Dear Clara,

An oscillating voltage across the sheath of a Langmuir probe changes the mean electron current even though the oscillation itself has zero mean. For Maxwellian electrons in the retarding region, the change is a constant factor. I derive that factor below, then its effect on the electron temperature and the floating potential you read from the averaged characteristic, and finally put in numbers for your shielded argon source.

## Conventions and premises

The electron temperature $T_e$ is in volts, so the thermal energy is $eT_e$, with $e>0$ the elementary charge and $m$ the electron mass. Collected electron current counts as positive. The ion current has magnitude $I_i$ and enters with a minus sign. Angle brackets denote the mean over one radio-frequency period.

Let $V_B$ be the mean probe potential and $\Phi_0$ the mean plasma potential, both measured from the same ground. The instantaneous voltage of the probe relative to the plasma is

$$
u(t)=U+V_1\cos\omega t,\qquad U=V_B-\Phi_0 .
$$

Here $V_1\ge 0$ is an amplitude, half the peak-to-peak value. It belongs to the difference between probe and plasma potential, so it does not matter which of the two oscillates.

The derivation rests on these premises:

1. The electrons approaching the probe have a Maxwellian distribution with density $n$ and temperature $T_e$, both constant during the period. They reach the probe without collisions, through a potential that falls monotonically towards it.
2. The voltage changes so little during an electron's crossing that the electron current at time $t$ is the static current at voltage $u(t)$.
3. The sheath stays retarding throughout the period: $u(t)\le 0$ at every instant. The largest value of $u$ is $U+V_1$, so this means $U\le -V_1$.
4. The amplitude $V_1$ is the same at every bias used.
5. The ion current $I_i$ is independent of the bias over the range considered and is the same with and without the oscillation.

I take a planar probe of area $A$, for which the static current follows from a single integral.

## The static electron current

Let $v$ be the velocity component towards the probe. Its distribution in the plasma is

$$
f(v)=n\sqrt{\frac{m}{2\pi eT_e}}\;\exp\!\left(-\frac{mv^2}{2eT_e}\right).
$$

At a retarding voltage $u\le 0$, an electron must climb a potential energy $e|u|$. Energy conservation lets it arrive if $mv^2/2\ge e|u|$, that is, if $v\ge v_0=\sqrt{2e|u|/m}$. The collected current is therefore

$$
I_e(u)=eA\int_{v_0}^{\infty}v f(v)\,dv .
$$

Substitute $w=mv^2/(2eT_e)$, so that $v\,dv=(eT_e/m)\,dw$. The lower limit becomes $|u|/T_e$, and

$$
I_e(u)=eAn\sqrt{\frac{m}{2\pi eT_e}}\,\frac{eT_e}{m}\int_{|u|/T_e}^{\infty}e^{-w}\,dw .
$$

The prefactors combine to $\sqrt{eT_e/(2\pi m)}$, and the integral is $e^{-|u|/T_e}=e^{u/T_e}$. Hence

$$
I_e(u)=I_{es}\,e^{u/T_e},\qquad I_{es}=eAn\sqrt{\frac{eT_e}{2\pi m}},\qquad u\le 0. \tag{1}
$$

The constant $I_{es}$ is the electron current at $u=0$.

## The average over one period

By premises 2 and 3, equation (1) may be used at each instant. Write $\theta=\omega t$ and $x=V_1/T_e$. Then

$$
\langle I_e\rangle=I_{es}\,e^{U/T_e}\;\frac{1}{2\pi}\int_0^{2\pi}e^{x\cos\theta}\,d\theta . \tag{2}
$$

The bias has separated from the oscillation, because the exponential of a sum is a product. What remains is a pure number depending on $x$.

To evaluate it, expand the exponential:

$$
\left\langle e^{x\cos\theta}\right\rangle=\sum_{j=0}^{\infty}\frac{x^j}{j!}\left\langle\cos^j\theta\right\rangle .
$$

Averaging term by term is allowed: each term is bounded in magnitude by $x^j/j!$, and these bounds have the finite sum $e^x$, so the series converges uniformly in $\theta$.

For odd $j$ the average vanishes, since $\cos^j\theta$ changes sign under $\theta\to\theta+\pi$. For even $j=2k$, write the cosine through exponentials and use the binomial theorem:

$$
\cos^{2k}\theta=\frac{1}{2^{2k}}\left(e^{i\theta}+e^{-i\theta}\right)^{2k}
=\frac{1}{2^{2k}}\sum_{l=0}^{2k}\binom{2k}{l}e^{i(2k-2l)\theta}.
$$

Every term with $l\ne k$ averages to zero over a full period. The term $l=k$ is constant, so

$$
\left\langle\cos^{2k}\theta\right\rangle=\frac{1}{2^{2k}}\binom{2k}{k}=\frac{(2k)!}{2^{2k}(k!)^2}.
$$

The factor $(2k)!$ cancels against the one in the exponential series, which leaves

$$
\left\langle e^{x\cos\theta}\right\rangle=\sum_{k=0}^{\infty}\frac{(x/2)^{2k}}{(k!)^2}=I_0(x). \tag{3}
$$

This is the power series of the modified Bessel function of the first kind and order zero. (The Bessel functions $I_0$ and $I_1$ carry an argument in brackets and are pure numbers; $I_e$, $I_{es}$ and $I_i$ are currents.) The averaged electron current is

$$
\boxed{\;\langle I_e\rangle=I_{es}\,e^{(V_B-\Phi_0)/T_e}\,I_0\!\left(\frac{V_1}{T_e}\right),\qquad V_B\le\Phi_0-V_1\;} \tag{4}
$$

The factor exceeds 1 whenever $V_1>0$, since every term of the series after the first is then positive. You can see why by pairing two instants half a period apart. Their exponentials average to

$$
\tfrac12\left(e^{x\cos\theta}+e^{-x\cos\theta}\right)=\cosh(x\cos\theta)\ge 1 .
$$

The current gained while the probe is more positive outweighs the current lost while it is more negative.

## What happens to the semilog slope

Take the logarithm of (4):

$$
\ln\langle I_e\rangle=\ln I_{es}+\frac{V_B-\Phi_0}{T_e}+\ln I_0\!\left(\frac{V_1}{T_e}\right).
$$

With $V_1$ fixed, the last term is constant in $V_B$, and

$$
\frac{d\ln\langle I_e\rangle}{dV_B}=\frac{1}{T_e}. \tag{5}
$$

The slope therefore gives the true temperature. The quantity to plot is the electron current, that is, the mean probe current with $I_i$ added back.

Premise 4 matters here. Suppose the amplitude varied with bias, as $V_1(V_B)$. Since $dI_0(x)/dx=I_1(x)$, the chain rule would give

$$
\frac{d\ln\langle I_e\rangle}{dV_B}=\frac{1}{T_e}\left[1+\frac{I_1(V_1/T_e)}{I_0(V_1/T_e)}\,\frac{dV_1}{dV_B}\right]. \tag{6}
$$

For $V_1>0$ the Bessel ratio is positive. An amplitude that grows as the probe is made more positive steepens the line and makes the electrons look colder; one that shrinks makes them look hotter. A straight semilog plot does not by itself rule this out: the bracket may be nearly constant over the interval you fit.

The Maxwellian premise matters too. For a sum of two Maxwellian groups with temperatures $T_c<T_h$, averaging acts on each group separately, with factors $I_0(V_1/T_c)$ and $I_0(V_1/T_h)$. The series (3) increases with $x$, so the colder group is amplified more. The local slope is the mean of $1/T_c$ and $1/T_h$, weighted by the two contributions to the current. The oscillation shifts weight to the colder group and thus steepens the slope. The invariance in (5) belongs to a single temperature.

## What happens to the floating potential

The instantaneous probe current also contains a displacement part $dQ/dt$, where $Q$ is the surface charge on the probe. In the periodic steady state, $Q$ returns to its starting value after each period, so this part has zero mean. The mean probe current is then

$$
\langle I\rangle=\langle I_e\rangle-I_i .
$$

The floating potential is the mean bias at which $\langle I\rangle=0$. Without oscillation, (1) gives $I_{es}\,e^{(V_{f0}-\Phi_0)/T_e}=I_i$, or

$$
V_{f0}=\Phi_0-T_e\ln\frac{I_{es}}{I_i}. \tag{7}
$$

With oscillation, (4) gives the condition

$$
I_{es}\,e^{(V_f-\Phi_0)/T_e}\,I_0\!\left(\frac{V_1}{T_e}\right)=I_i .
$$

Divide this by the condition without oscillation. Both currents cancel:

$$
e^{(V_f-V_{f0})/T_e}\,I_0\!\left(\frac{V_1}{T_e}\right)=1,
$$

and therefore

$$
\boxed{\;V_f-V_{f0}=-T_e\ln I_0\!\left(\frac{V_1}{T_e}\right)\;} \tag{8}
$$

The comparison is made at equal $\Phi_0$, $n$ and $T_e$. The sign follows from the pairing argument: the oscillation brings extra electrons, and the probe must sit at a more negative mean potential to turn them away.

Equation (8) requires that the floating point itself satisfy premise 3, $V_f\le\Phi_0-V_1$. With (7) and (8) this becomes

$$
V_1-T_e\ln I_0\!\left(\frac{V_1}{T_e}\right)\le T_e\ln\frac{I_{es}}{I_i}. \tag{9}
$$

## How large the shift can be

Two bounds let you estimate the shift without a Bessel table. Since $(k!)^2\ge k!$, the series (3) obeys

$$
I_0(x)\le\sum_{k=0}^{\infty}\frac{(x^2/4)^k}{k!}=e^{x^2/4}.
$$

In the other direction, keep the first two terms, $I_0(x)\ge 1+x^2/4$, and use $\ln(1+y)\ge y-y^2/2$ for $y\ge0$. (The two sides agree at $y=0$, and their derivatives obey $1/(1+y)\ge 1-y$.) Together,

$$
\frac{x^2}{4}-\frac{x^4}{32}\le\ln I_0(x)\le\frac{x^2}{4}. \tag{10}
$$

Multiplying by $T_e$ shows that the magnitude of the shift is at most $V_1^2/(4T_e)$. This estimate exceeds the true magnitude by no more than the fraction $x^2/8$ of the estimate itself.

There is also a bound linear in the amplitude. Because $e^{x\cos\theta}\le e^x$, the average obeys $I_0(x)\le e^x$, and so $T_e\ln I_0(V_1/T_e)\le V_1$. The floating potential moves by no more than the amplitude.

The plot below shows the magnitude of the shift in units of $T_e$ against $x=V_1/T_e$, together with the two upper bounds; in these units the curves hold for any temperature. The shift follows the quadratic bound at small amplitudes and falls increasingly below it as the amplitude grows. Beyond $x=4$ the linear bound is the tighter of the two.

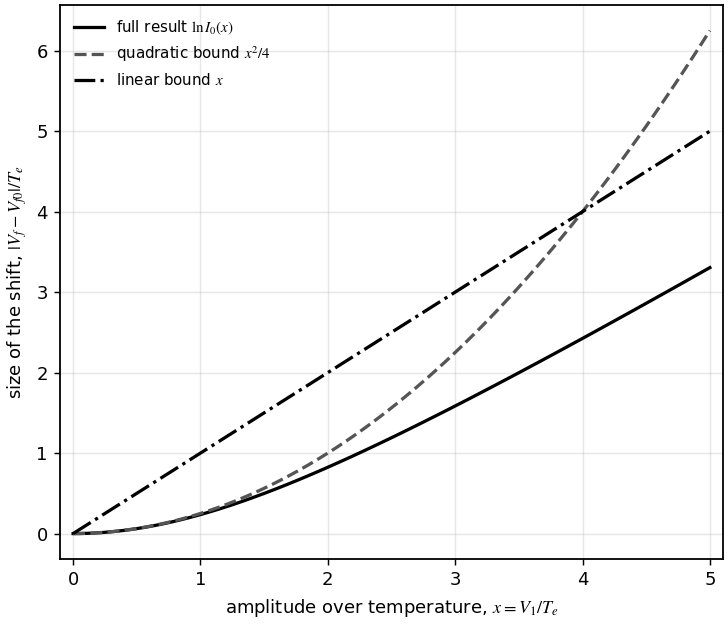

## The whole line moves together

Absorb the Bessel factor in (4) into the exponent:

$$
\langle I_e\rangle=I_{es}\exp\!\left[\frac{V_B+T_e\ln I_0(V_1/T_e)-\Phi_0}{T_e}\right].
$$

This is the static characteristic displaced by $-T_e\ln I_0(V_1/T_e)$ along the voltage axis. The floating potential shares the displacement of the line.

The consequence for your analysis concerns the plasma potential. Suppose you extend the straight semilog line upwards until it reaches the level $I_{es}$ and call that voltage $V_x$. Setting the exponent to zero gives

$$
V_x=\Phi_0-T_e\ln I_0\!\left(\frac{V_1}{T_e}\right).
$$

By the linear bound, $V_x\ge\Phi_0-V_1$. The crossing thus lies at or above the upper end of the range in which (4) was derived, and it is a property of the extended line. Subtracting $V_f$ gives

$$
V_x-V_f=T_e\ln\frac{I_{es}}{I_i},
$$

which is the value without oscillation. Neither the slope nor the distance between these two points reveals that an oscillation is present. If you know $V_1$, adding $T_e\ln I_0(V_1/T_e)$ to $V_f$ and to $V_x$ gives $V_{f0}$ and $\Phi_0$.

If instead you know $\Phi_0$ independently and compute the density from the averaged current at one bias through (1), with $T_e$ from the slope, the result is too large by the factor $I_0(V_1/T_e)$.

## Your shielded argon source

Take an inductive argon plasma with a Faraday shield between coil and plasma, and a remaining oscillation of amplitude 1 V across the probe sheath. I use an assumed electron temperature of 3 V, so the results belong to this model plasma. Premises 1 to 5 are retained.

The argument of the Bessel function is $x=V_1/T_e=$ 0.333. At the positive peak of the oscillation the electron current is 1.40 times its static value, and at the negative peak 0.717 times. The mean over the period is

$$
\frac{\langle I_e\rangle}{I_e(U)}=I_0(x),
$$

which evaluates to 1.0280. The floating potential shifts by

$$
\Delta V_f=-T_e\ln I_0(x),
$$

or −82.8 mV. The quadratic estimate gives a magnitude of 83.3 mV, and by (10) its excess is at most 1.4 % of that estimate.

To locate the floating point, I need the ion current. Let the ions be singly charged, initially at rest, and free of collisions, and let them enter the sheath at the Bohm speed $u_B=\sqrt{eT_e/M}$, with $M=$ 39.95 amu. To gain the energy $Mu_B^2/2=eT_e/2$ they fall through a potential $T_e/2$. The Boltzmann relation and quasineutrality then give a density $n\,e^{-1/2}$ at the sheath edge. Hence $I_i=eAn\,e^{-1/2}u_B$, and division by $I_{es}$ gives

$$
\frac{I_i}{I_{es}}=e^{-1/2}\sqrt{\frac{2\pi m}{M}} .
$$

Equation (7) puts the undisturbed floating potential at −15.54 V relative to the plasma. With the oscillation it is −15.62 V. At the positive peak, the floating probe reaches −14.6 V, still below the plasma potential, so condition (9) is met. A probe held at the old floating potential would draw a net mean electron current of $(I_0(x)-1)I_i$, which is 2.80 % of the ion current.

For the slope, take two mean biases, 10 V and 5 V below the plasma potential. Both remain retarding at the positive peak.

| Bias below $\Phi_0$ (V) | Static $I_e/I_{es}$ | Averaged $\langle I_e\rangle/I_{es}$ |
|---|---|---|
| 10 | 0.03567 | 0.03667 |
| 5 | 0.1889 | 0.1942 |

The voltage difference divided by the logarithm of the ratio of the averaged currents gives 3 V, the temperature put in. In this model the 1 V oscillation leaves your temperature reading intact and lowers the floating potential by 82.8 mV.

Yours,
Henrik